Dear colleague,

Your two permittivities $\varepsilon_{11}$ of tetragonal BaTiO$_3$, free and clamped, and your two shear compliances $s_{44}$, short- and open-circuited, are tied together by one number, $k_{15}$. One polar coordinate coupled to one shear strain is enough to show why.

**Conventions**

Axis 3 is the polar axis and the point group is $C_{4v}$. I use SI units and Voigt notation, with $S_5=2S_{xz}$. Stress $T$, strain $S$, field $E$ and displacement $D$ are small static changes from the spontaneously polarised state at constant temperature. $D$ is charge per undeformed area on electrodes carried along by the crystal, so rigid rotations drop out. A superscript names the quantity held constant: $\varepsilon^T$ is free, $\varepsilon^S$ clamped, $s^E$ short-circuited, $s^D$ open-circuited.

**The general statement**

The linear equations of state are

$$S=s^E T+d^{t}E,\qquad D=d\,T+\varepsilon^T E,$$

with $d$ a $3\times6$ matrix and $c^E=(s^E)^{-1}$. Setting $S=0$ gives $T=-c^E d^tE$. Setting $D=0$ gives $E=-(\varepsilon^T)^{-1}d\,T$. Substitution yields

$$\varepsilon^T-\varepsilon^S=d\,c^E d^t=e\,d^t,\qquad s^E-s^D=d^t(\varepsilon^T)^{-1}d,$$

where $e=d\,c^E$.

Let $s^E$ and $\varepsilon^T$ be positive definite, and define $B=(\varepsilon^T)^{-1/2}d\,(s^E)^{-1/2}$. Then

$$\varepsilon^S=(\varepsilon^T)^{1/2}(1-BB^t)(\varepsilon^T)^{1/2},\qquad s^D=(s^E)^{1/2}(1-B^tB)(s^E)^{1/2}.$$

The $3\times3$ matrix $BB^t$ has eigenvalues $k_i^2\ge0$, and $B^tB$ has the same nonzero eigenvalues. Therefore

$$\frac{\det\varepsilon^S}{\det\varepsilon^T}=\frac{\det s^D}{\det s^E}=\prod_{i=1}^{3}(1-k_i^2).$$

The stored free energy per volume is $\tfrac12(T^tS+E^tD)$. Stability against every joint change of $S$ and $D$ requires it to be positive, so the matrix with blocks $s^E,d^t,d,\varepsilon^T$ must be positive definite. Since $s^E$ is positive definite, this holds exactly when $\varepsilon^S$ is positive definite too, that is, when every $k_i^2<1$.

In $C_{4v}$, a field along axis 1 couples to $S_5$ alone, and a field along axis 2 couples to $S_4$ with the same coefficients. Hence $BB^t$ is diagonal, and two of its three eigenvalues equal

$$k_{15}^2=\frac{d_{15}^2}{s_{44}^E\,\varepsilon_{11}^T}.$$

The third belongs to axis 3. We need one shear block.

**The smallest model**

Give each unit cell, of volume $v$, one polar displacement $u$ along axis 1, with mode charge $q$ and spring constant $\kappa$. Let $u$ couple to $S\equiv S_5$ with strength $\gamma$; the symmetry $C_{4v}$ allows the product $uS_5$. Let $c_0$ be the shear stiffness at fixed $u$, and $\varepsilon_b$ the electronic background permittivity, which I assume not to couple to strain. All four of $\kappa$, $c_0$, $\varepsilon_b$ and $v$ are positive, and $q$ and $\gamma$ are nonzero. At given macroscopic field $E$ the electric enthalpy per volume is

$$h=\frac1v\left(\tfrac12\kappa u^2-\gamma uS-quE\right)+\tfrac12c_0S^2-\tfrac12\varepsilon_bE^2 .$$

Equilibrium of $u$ gives $u=(\gamma S+qE)/\kappa$. With $T=\partial h/\partial S$ and $D=-\partial h/\partial E$, and with the abbreviations

$$\chi=\frac{q^2}{v\kappa},\qquad r=\frac{\gamma^2}{v\kappa c_0},$$

one finds

$$T=c_0(1-r)\,S-e_{15}E,\qquad D=e_{15}S+(\varepsilon_b+\chi)E,\qquad e_{15}=\frac{\gamma q}{v\kappa}.$$

The coefficients at constant $E$ or constant $S$ can be read off:

$$c_{44}^E=c_0(1-r),\qquad \varepsilon_{11}^S=\varepsilon_b+\chi,\qquad d_{15}=\frac{e_{15}}{c_{44}^E}.$$

Setting $T=0$ or $D=0$ gives the other two:

$$\varepsilon_{11}^T=\varepsilon_b+\frac{\chi}{1-r},\qquad \frac1{s_{44}^D}=c_0\left(1-\frac{r\,\varepsilon_b}{\varepsilon_b+\chi}\right).$$

In the free crystal the strain follows $u$ and softens its spring by the factor $1-r$. In the open circuit the field $E=-qu/(v\varepsilon_b)$ opposes $u$, so $u$ relaxes the shear less.

Inserting these results into the definition of the coupling factor gives

$$k_{15}^2=\frac{r\chi}{\chi+(1-r)\varepsilon_b}.$$

**Numbers**

The compiled lattice constants at 300 K (Wikipedia) are $a=$ 3.994 Å and $c=$ 4.034 Å, so $v=a^2c=$ 64.4 Å$^3$. The compiled mean high-frequency dielectric constant is 5.75 (He 2017, temperature not stated); I assume it for the 11 component, so $\varepsilon_b=$ 5.75 $\varepsilon_0$. The remaining parameters are assumed: $q$ equal to 8 elementary charges, $\kappa=$ 1.5 N/m, $\gamma=$ 1 eV/Å and $c_0=$ 80 GPa. The results are therefore the model's, not measured properties of your crystal.

They give $r=$ 0.3324, $e_{15}=$ 21.3 C/m$^2$ and $d_{15}=$ 0.398 nm/V, together with

| Condition | Coefficient | Value |
|---|---|---|
| clamped | $\varepsilon_{11}^S/\varepsilon_0$ | 1928 |
| free | $\varepsilon_{11}^T/\varepsilon_0$ | 2885 |
| short circuit | $s_{44}^E$ (GPa$^{-1}$) | 0.01872 |
| open circuit | $s_{44}^D$ (GPa$^{-1}$) | 0.01251 |

The coupling factor is $k_{15}=$ 0.576, with $k_{15}^2=$ 0.3318.

**Comparison with the general statement**

The middle column below uses the four coefficients just tabulated. The last column uses the general relations, with $d_{15}$, $e_{15}$ and $k_{15}$ inserted.

| Quantity | Model solved directly | General relation |
|---|---|---|
| $(\varepsilon_{11}^T-\varepsilon_{11}^S)/\varepsilon_0$ | 957.2 | $e_{15}d_{15}/\varepsilon_0=$ 957.2 |
| $s_{44}^E-s_{44}^D$ (GPa$^{-1}$) | 0.006212 | $d_{15}^2/\varepsilon_{11}^T=$ 0.006212 |
| $\varepsilon_{11}^S/\varepsilon_{11}^T$ | 0.6682 | $1-k_{15}^2=$ 0.6682 |
| $s_{44}^D/s_{44}^E$ | 0.6682 | $1-k_{15}^2=$ 0.6682 |

Here each determinant is a single number and the product has a single factor. For the whole crystal the block for axis 2 repeats this factor, so that

$$\frac{\det\varepsilon^S}{\det\varepsilon^T}=(1-k_{15}^2)^2(1-k_3^2),$$

where $k_3^2=d_3c^Ed_3^t/\varepsilon_{33}^T$ and $d_3$ is the third row of $d$. To obtain $k_{15}$, use the ratio of the 11 components, not the ratio of the determinants.

**Where stability enters**

For the model, stability against joint changes of $u$, $S$ and $D$ requires $r<1$, or

$$|\gamma|<\gamma_c=\sqrt{v\kappa c_0}.$$

With the assumed parameters $\gamma_c=$ 1.73 eV/Å. For $0<r<1$ the denominator of $k_{15}^2$ exceeds $\chi$, so $k_{15}^2<r<1$, as the general statement demands.

Let $r\to1$ from below. Then $k_{15}^2\to1$, and both $\varepsilon_{11}^T$ and $s_{44}^E$ diverge. The clamped permittivity keeps its value $\varepsilon_b+\chi$, and the open-circuit stiffness tends to the positive value $c_0\chi/(\varepsilon_b+\chi)$. The approach to $k_{15}^2=1$ thus shows in the free and short-circuit coefficients, while the clamped and open-circuit ones stay finite.

The short-circuit stiffness $1/s_{44}^E$ falls to zero at $|\gamma|=\gamma_c$, while the open-circuit stiffness $1/s_{44}^D$ hardly leaves $c_0$. Both are plotted against $|\gamma|/\gamma_c$, with $c_0=$ 80 GPa, $\kappa=$ 1.5 N/m, $q$ equal to 8 elementary charges, $\varepsilon_b=$ 5.75 $\varepsilon_0$ and the cell volume $v$ held fixed. The vertical line marks the assumed $\gamma=$ 1 eV/Å.

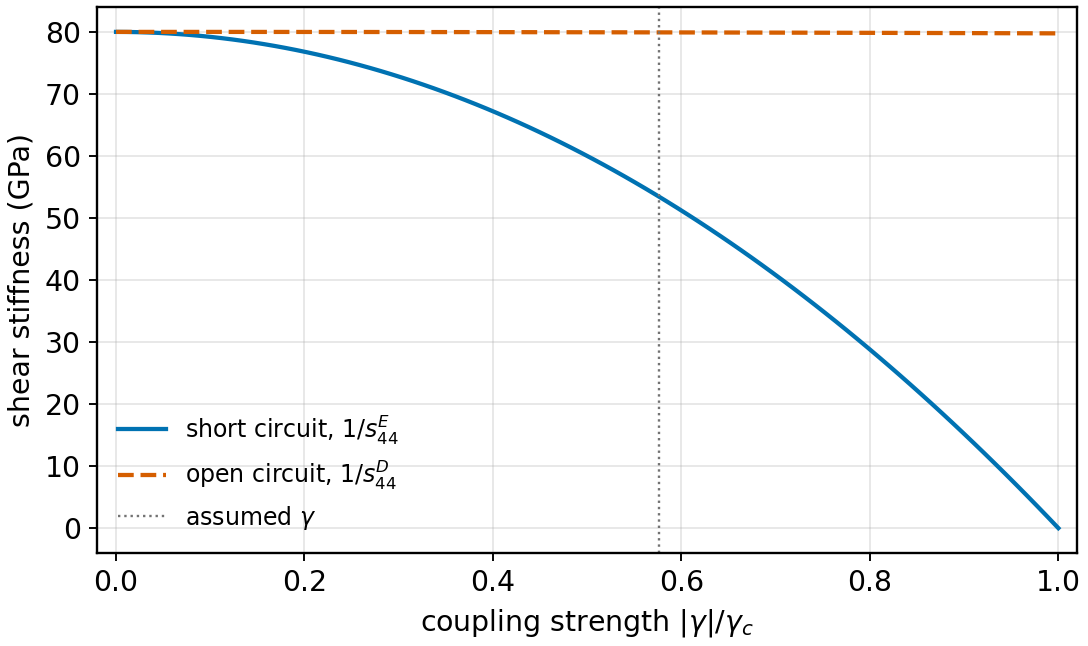

**What this means for your data**

Your four coefficients obey one constraint that contains no model parameter:

$$\varepsilon_{11}^S\,s_{44}^E=\varepsilon_{11}^T\,s_{44}^D .$$

Any three of them predict the fourth, provided that all refer to the same linear, static, isothermal state. The two permittivities alone give $k_{15}^2=1-\varepsilon_{11}^S/\varepsilon_{11}^T$, and $s_{44}^E$ then fixes the magnitude of $d_{15}$ through $d_{15}^2=k_{15}^2s_{44}^E\varepsilon_{11}^T$. Its sign needs a separate measurement, because $d_{15}$ enters squared.

With best regards,

Your colleague from theory